Lévêque limiting current under constant shear: limits and scaling

1. Premises and dimensionless groups

I take a strip electrode 0 < x < L, flush with an insulating wall y = 0, under a steady flow u = sy along x with constant shear rate s > 0. The strip has width w across the flow, and I assume no variation in that direction. A dilute reactant has diffusivity D and bulk concentration c₀; I assume that supporting electrolyte removes migration. The deficit θ = 1 − c/c₀ vanishes far away and obeys

sy ∂θ/∂x = D(∂²θ/∂x² + ∂²θ/∂y²).   (1)

The insulator carries no flux. The electrode reduces the reactant irreversibly, D ∂c/∂y = κc, with a rate constant κ set by the potential. The limiting current is the case κ → ∞, where θ = 1 on the electrode. With n electrons per ion and Faraday constant F, the magnitude of the current, I_c = nFwLc₀k, defines the mean mass-transfer coefficient k.

The five quantities k, s, D, L and κ contain two dimensions, so Buckingham's theorem leaves three groups. Balancing convection against diffusion normal to the wall, sδ/L = D/δ², gives the thickness δ = (DL/s)^(1/3). The same balance with equal lengths in both directions gives ℓ = (D/s)^(1/2). I choose

Sh = kL/D,   Pe = sL²/D = (L/ℓ)²,   Da = κδ/D.

Then Sh is a function of Pe and Da, and δ/L = Pe^(−1/3).

2. The thin layer

With x measured in L and y in δ, streamwise diffusion carries the factor Pe^(−2/3). For Pe → ∞ I drop it, so the layer starts at x = 0, and I let Da → ∞. With η = y[s/(9Dx)]^(1/3), equation (1) becomes c″ + 3η²c′ = 0, whence

c/c₀ = [1/Γ(4/3)] ∫₀^η exp(−t³) dt.

The local coefficient, (D/c₀)∂c/∂y at the wall, is [sD²/(9x)]^(1/3)/Γ(4/3). The mean of x^(−1/3) over the strip is (3/2)L^(−1/3), which gives Lévêque's result

k₀ = A(sD²/L)^(1/3),   Sh = A Pe^(1/3),   (2)

with A = 3^(1/3)/[2Γ(4/3)] = 0.8075. The corresponding current I₀ scales as s^(1/3)D^(2/3)L^(2/3). A probe that inverts (2) reports the shear rate s(k/k₀)³, so a small relative departure of k from k₀ is tripled in the reading.

3. Restoring streamwise diffusion

I keep κ infinite and measure lengths in ℓ. The strip then has length Λ = Pe^(1/2), and the wall flux j = −∂θ/∂y integrates to Sh. Let Θ and J be the transforms ∫e^(−px)(…)dx of θ and j, with p = iq, q real and principal powers. Equation (1) becomes Θ″ = (py + q²)Θ. Its decaying solution is the Airy function Ai(p^(1/3)y + z), with z = q²/p^(2/3). At the wall, therefore,

J = KΘ,   K = −p^(1/3) Ai′(z)/Ai(z).   (3)

For large |q|, K approaches |q|. To describe small q, I write K = a p^(1/3)G, where a = −Ai′(0)/Ai(0) = 0.7290 and G = 1 + az + ….

As a check I set G = 1 and Θ = 1/p, and invert J/p by the rule p^(−ν) → x^(ν−1)/Γ(ν). This gives Sh = aΛ^(2/3)/Γ(5/3), which is (2), because a/Γ(5/3) = A.

4. Large Pe: two edge corrections

For Λ ≫ 1 I treat each edge as the end of a semi-infinite electrode and use the Wiener–Hopf method. I factor G = G₊G₋, with G₊ analytic and nonzero for Re p > 0 and G₋ likewise for Re p < 0. Both grow algebraically and equal 1 at p = 0. Since ln G starts at order p^(4/3), their linear terms are opposite: G± = 1 ± σp + O(p^(4/3)). Cauchy's formula applied to (ln G)/p gives

σ = (1/π) ∫₀^∞ q^(−2) ln|G| dq = 0.686.

At the leading edge, j = 0 upstream and θ = 1 downstream. I arrange (3) as J/(a p^(1/3)G₊) = G₋Θ. The left side is analytic for Re p > 0; the right side is 1/p plus a function analytic for Re p < 0. For an integrable flux both decay at infinity, so by Liouville's theorem both equal 1/p. Hence J = a p^(−2/3)(1 + σp + …), the Lévêque flux shifted upstream by σ. The total up to x = Λ gains σj₀, where j₀ = (2/3)AΛ^(−1/3) is the Lévêque flux there.

At the trailing edge, taken as a new origin, a perturbation must cancel j₀ downstream and leave the wall value of θ unchanged upstream. By the same argument its transforms satisfy J/G₋ = a p^(1/3)G₊Θ = −j₀/p. So J = −j₀/p + σj₀ + …, and the second term is extra current on the electrode. Adding both edges,

Sh = A Pe^(1/3) [1 + (4σ/3)Pe^(−1/2) + O(Pe^(−2/3))].   (4)

To this order the strip acts as if it were longer by 2σℓ. At large Pe the edges thus outweigh the Pe^(−2/3) term found by scaling (1). I define the crossover as the point where the correction equals the leading term: Pe = (4σ/3)² = 0.84.

5. Small Pe: a logarithm

By (3), a unit line source produces the wall deficit (1/π) Re ∫₀^∞ e^(iqx) dq/K. For |x| ≪ 1 I split the integral at Q, with 1 ≪ Q ≪ 1/|x|, and put K = q above Q. That part contributes −ln(Q|x|) − γ, where γ is Euler's constant. The deficit is therefore (β − ln|x|)/π, with

β = lim(Q→∞) [∫₀^Q Re(1/K) dq − ln Q] − γ = 1.056.

On a strip with Λ ≪ 1, a source density proportional to [x′(Λ − x′)]^(−1/2) makes the weighted mean of ln|x − x′| equal to ln(Λ/4) at every point x of the strip. Setting θ = 1 there gives

Sh ≈ π/[ln(4 Pe^(−1/2)) + β].   (5)

The leading behaviour is 2π/ln(1/Pe), and the constant ln 4 + β in the denominator is its leading correction. The sensitivity d ln I_c/d ln s is Sh/(2π), which tends to zero with Pe, whereas (2) gives 1/3. At Pe = 0.01, equation (5) gives Sh = 0.662, which is 3.8 times the value extrapolated from (2).

6. Small and large Da

I return to the thin layer, with x in units of L, y in δ and flux in Dc₀/δ. Nothing now propagates upstream, so I may extend the electrode downstream indefinitely. The wall relations are J = a p^(1/3)Θ and J = Da(1/p − Θ). Eliminating Θ,

J/p = a Da p^(−5/3)/(Da + a p^(1/3)),

whose inverse at x = 1 is kδ/D. Expanding in Da or in 1/Da and inverting the first two terms, I find

Da ≪ 1:   k = κ(1 − b Da + …),   b = 1/[aΓ(7/3)] = 1.15,   (6)

Da ≫ 1:   k = k₀(1 − B/Da + …),   B = aΓ(5/3)/Γ(4/3) = 0.737.   (7)

The leading terms cross at Da = A, that is, at s = (κ/A)³L/D². Because Da scales as s^(−1/3), high shear is the kinetic regime. There the current saturates at nFwLc₀κ, and the sensitivity falls as b Da/3.

Equation (4) assumed θ = 1 down to the scale ℓ. With finite kinetics its premise is therefore κℓ/D = Da Pe^(−1/6) ≫ 1.

7. A model ferricyanide probe

I place the strip in the wall of a wafer-plating cell and let it reduce ferricyanide to ferrocyanide, n = 1. All parameters are assumed, so the results belong to the model: D = 7.0 × 10⁻¹⁰ m²/s, κ = 2 cm/s, c₀ = 5 mol/m³, L = 100 µm and w = 2 mm.

At s = 1000 s⁻¹ I obtain δ = 4.12 µm, ℓ = 0.837 µm, k₀ = 1.37 × 10⁻⁴ m/s and κℓ/D = 24. The crossover in Pe lies at s = 0.058 s⁻¹ and that in Da at s = 3.1 × 10⁹ s⁻¹.

From (4) and (7), each in its own limit, the first-order relative errors of the reported shear rate are +4σPe^(−1/2) from the edges and −3B/Da from kinetics:

s (s⁻¹) | Pe | Da | I₀ (µA) | edge error | kinetic error
100 | 1430 | 254 | 6.14 | +7.3 % | −0.87 %
1000 | 1.43 × 10⁴ | 118 | 13.2 | +2.3 % | −1.9 %
10000 | 1.43 × 10⁵ | 54.7 | 28.5 | +0.73 % | −4.0 %

Requiring each error separately to stay below ε in magnitude gives the window

(4σ/ε)² D/L² < s < [εκ/(3B)]³ L/D².

For ε = 5 % it runs from 210 to 1.9 × 10⁴ s⁻¹. The ratio of its limits scales as L³, and it closes at

L = (4σ/ε)^(2/3) (3B/ε) D/κ = 22 µm.

For a shorter strip in this model, no shear rate keeps both first-order errors below ε.

Which shear rates can a strip of a given length measure? I plot both limits of the window against L for ε = 5 %, holding D and κ at their model values: the lower limit, set by the edges, falls as L⁻², while the upper limit, set by kinetics, rises as L. The usable range is the wedge between the two lines to the right of their crossing at L = 22 µm and s = 4200 s⁻¹.

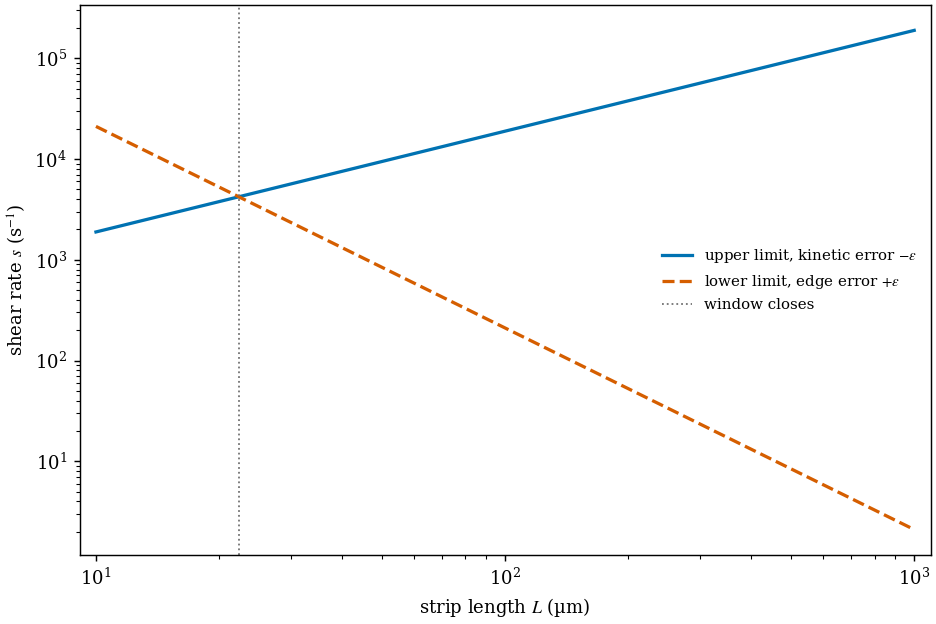

